## Problem

Silicon grows from silane in mask windows. Test fields in the scribe lines repeat with period $\Lambda$ along $x$, and their local open fraction is

$$f(x)=f_0+e\cos(qx),\qquad q=\frac{2\pi}{\Lambda},\qquad 0<f_0<1,\quad 0<e\le f_0,\quad f_0+e\le 1 .$$

A stagnant gas layer of thickness $d$ lies above the wafer. Find the relative change of the window growth rate from a model with two lateral modes, evaluate it, and compare it with the first-order result for the complete boundary problem.

**Premises.**

- Transport is steady, isothermal diffusion of dilute silane with constant diffusivity $D$, without reaction in the gas.
- The height $z$ runs from the wafer, $z=0$, to the top of the layer, $z=d$, where the silane concentration is held at $C_0$.
- Silane is consumed in the windows at the rate $k\,C$ per window area, and not on the mask.
- Each consumed molecule adds one Si atom to the film.
- The windows are fine compared with $\Lambda$ and $d$. The surface concentration $c(x)=C(x,0)$ is taken as uniform over one averaging cell of windows and mask, so the mean flux into the surface is $k f(x)c(x)$.

With $N_{\mathrm{Si}}$ the atom density of silicon, the window growth rate is $R(x)=k\,c(x)/N_{\mathrm{Si}}$. Relative changes of $R$ and of $c$ are therefore equal. The reference rate $R_0$ is that of the uniform pattern, $e=0$.

## Solution

### (a) Response of the gas layer

The concentration obeys $\partial_x^2C+\partial_z^2C=0$. Take two lateral modes at the surface,

$$c(x)=a_0+a_1\cos(qx).$$

The solution in the layer that equals $C_0$ at $z=d$ is

$$C(x,z)=a_0+(C_0-a_0)\frac{z}{d}+a_1\cos(qx)\,\frac{\sinh[q(d-z)]}{\sinh(qd)} .$$

Its diffusive flux into the surface is

$$D\,\partial_zC\big|_{z=0}=\frac{D}{d}(C_0-a_0)-Dq\coth(qd)\,a_1\cos(qx).$$

### (b) The two-mode equations

The consumption is

$$k f c=k\left[f_0a_0+\tfrac12 e a_1+(f_0a_1+e a_0)\cos(qx)+\tfrac12 e a_1\cos(2qx)\right].$$

The two-mode model projects the flux balance onto $1$ and $\cos(qx)$, which removes the last term. Define

$$G_0=\frac Dd+f_0k,\qquad G_1=Dq\coth(qd)+f_0k .$$

Both are velocities. The balance becomes

$$\begin{pmatrix}G_0&\tfrac12ke\\ ke&G_1\end{pmatrix}\begin{pmatrix}a_0\\a_1\end{pmatrix}=\begin{pmatrix}DC_0/d\\0\end{pmatrix}.$$

### (c) Closed solution

The second row gives the modulation relative to the mean over $x$:

$$\boxed{\frac{a_1}{a_0}=-\frac{e\,k}{Dq\coth(qd)+f_0k}}$$

Within the two-mode model this ratio holds for every permitted $e$, without an expansion. The first row then gives

$$a_0=\frac{C_s}{1-s},\qquad C_s=\frac{DC_0}{d\,G_0},\qquad s=\frac{k^2e^2}{2G_0G_1}.$$

Here $C_s$ is the surface concentration for $e=0$. Because $e\le f_0$, $G_0>f_0k$ and $G_1>f_0k$, it follows that $s<\tfrac12$, so the denominator is positive.

Relative to the uniform pattern, the growth rate changes by

$$\frac{\Delta R}{R_0}=\frac{1-(ke/G_1)\cos(qx)}{1-s}-1 .$$

Since $s$ is of second order in $e$, the first-order part is

$$\frac{\Delta R}{R_0}=-\frac{e\,k\cos(qx)}{Dq\coth(qd)+f_0k}+O(e^2).$$

The minus sign means that, at this order, windows grow more slowly where the open fraction is higher.

### (d) The general statement

Now admit all harmonics, $c(x)=\sum_{n\ge0}a_n\cos(nqx)$. Let the operator $A$ multiply $\cos(nqx)$ by

$$G_n=Dnq\coth(nqd)+f_0k\quad(n\ge1),$$

and multiply the constant mode by $G_0$. Let $V$ multiply a function by $k\cos(qx)$. The complete flux balance is

$$(A+eV)\,c=\frac{DC_0}{d}.$$

Every $G_n$ is at least $f_0k$, so in the mean-square norm $\|A^{-1}\|\le 1/(f_0k)$, while $\|V\|\le k$. The series in powers of $eA^{-1}V$ therefore converges for $e<f_0$. Its first terms are

$$\frac{c}{C_s}=1-\frac{ke}{G_1}\cos(qx)+\frac{k^2e^2}{2G_1}\left[\frac1{G_0}+\frac{\cos(2qx)}{G_2}\right]+O(e^3).$$

Comparison with part (c) gives three statements:

1. The first-order terms agree for every $x$, $q$ and $d$.
2. The second-order shift of the mean, $s$, also agrees.
3. The first difference is the term in $\cos(2qx)$, which the two-mode model lacks.

### (e) Numbers

The fields have a period of 100 µm. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---:|
| Layer thickness $d$ | 5 mm |
| Silane diffusivity $D$ | 10 cm²/s |
| Window rate coefficient $k$ | 10 cm/s |
| Mean open fraction $f_0$ | 0.3 |
| Modulation $e$ | 0.1 |

The results belong to this model. A second pattern with a period of 10 mm and otherwise equal parameters serves for comparison.

For both patterns, $G_0$ is 23 cm/s. For the test fields, $qd$ is 314 and $G_1$ is 6290 cm/s. For the longer period, $qd$ is 3.14 and $G_1$ is 66.1 cm/s.

As a check on the truncation, four modes are also solved, with harmonics up to $\cos(3qx)$:

$$\begin{pmatrix}G_0&\tfrac12ke&0&0\\ke&G_1&\tfrac12ke&0\\0&\tfrac12ke&G_2&\tfrac12ke\\0&0&\tfrac12ke&G_3\end{pmatrix}\begin{pmatrix}a_0\\a_1\\a_2\\a_3\end{pmatrix}=\begin{pmatrix}DC_0/d\\0\\0\\0\end{pmatrix}.$$

The table gives $\Delta R/R_0$ at $x=0$, where the open fraction is highest.

| Period | General, first order | Two modes, closed form | Four modes |
|---|---:|---:|---:|
| 100 µm | −1.591 × 10⁻⁴ | −1.556 × 10⁻⁴ | −1.556 × 10⁻⁴ |
| 10 mm | −0.01514 | −0.01481 | −0.01475 |

The gap between the first two result columns comes from the mean shift $s$. Relative to the first-order amplitude this shift is

$$\frac{s}{ke/G_1}=\frac{ke}{2G_0}.$$

It equals 0.0217 for both periods, because $G_1$ cancels. The modulation relative to the mean, $a_1/a_0$, contains no such shift: in the two-mode model it equals the first-order column.

For a film grown at constant rates to a mean thickness $h$ over $x$, the two-mode thickness difference between $x=\Lambda/2$ and $x=0$ is

$$\Delta h=2h\,\frac{ek}{G_1}.$$

With $h$ equal to 100 nm, it is 0.0318 nm for the test fields and 3.03 nm for the longer period.

### (f) Limits and supply balance

**Long period.** For $qd\to0$, $q\coth(qd)\to1/d$, and the amplitude tends to

$$-\frac{ek}{D/d+f_0k}=-\frac{ek}{G_0}.$$

This is also the first-order relative change of $C_s\propto1/G_0$ when the open fraction of a uniform pattern is raised from $f_0$ to $f_0+e$. With the parameters above it is −0.0435.

**Short period.** For $qd\gg1$ and $Dq\gg f_0k$, the denominator reduces to $Dq$, so that

$$\frac{a_1}{a_0}\simeq-\frac{ek\Lambda}{2\pi D}.$$

For the test fields $f_0k/(Dq)$ is 4.77 × 10⁻⁴, and this formula gives −1.592 × 10⁻⁴. In this limit the amplitude is proportional to the period and independent of the layer thickness.

The full amplitude $ek/G_1$ is compared with its short-period and long-period limits as the period $\Lambda$ varies, with $d$ = 5 mm, $D$ = 10 cm²/s, $k$ = 10 cm/s, $f_0$ = 0.3 and $e$ = 0.1 held fixed. It follows the proportional law at short periods and levels off towards the constant limit at long ones. The two limits cross at a period of 27.3 mm, where the full amplitude lies visibly below both.

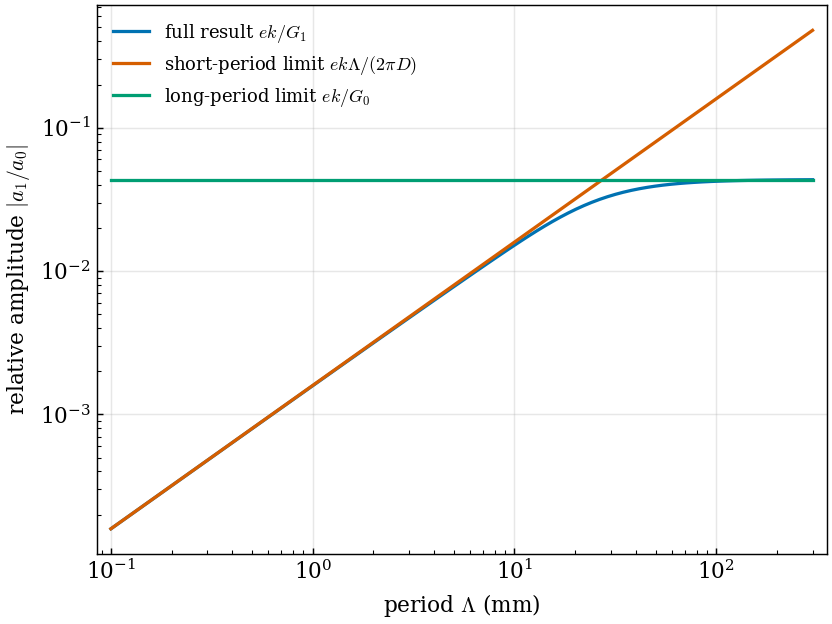

**Supply balance.** In the two-mode model the mean silane uptake per wafer area is

$$J=\frac Dd(C_0-a_0).$$

The modulation raises $a_0$ by the factor $1/(1-s)$, so it lowers $J$. The average of $R$ weighted by window area is $J/(f_0N_{\mathrm{Si}})$ and falls too, while the unweighted average over $x$, $ka_0/N_{\mathrm{Si}}$, rises. Both changes are of second order in $e$. At first order the total uptake is unchanged.

**Final answer.** To first order in $e$,

$$\frac{\Delta R}{R_0}=-\frac{e\,k\cos(qx)}{Dq\coth(qd)+f_0k}.$$

The two-mode model gives the same expression for the modulation relative to its mean at every permitted $e$.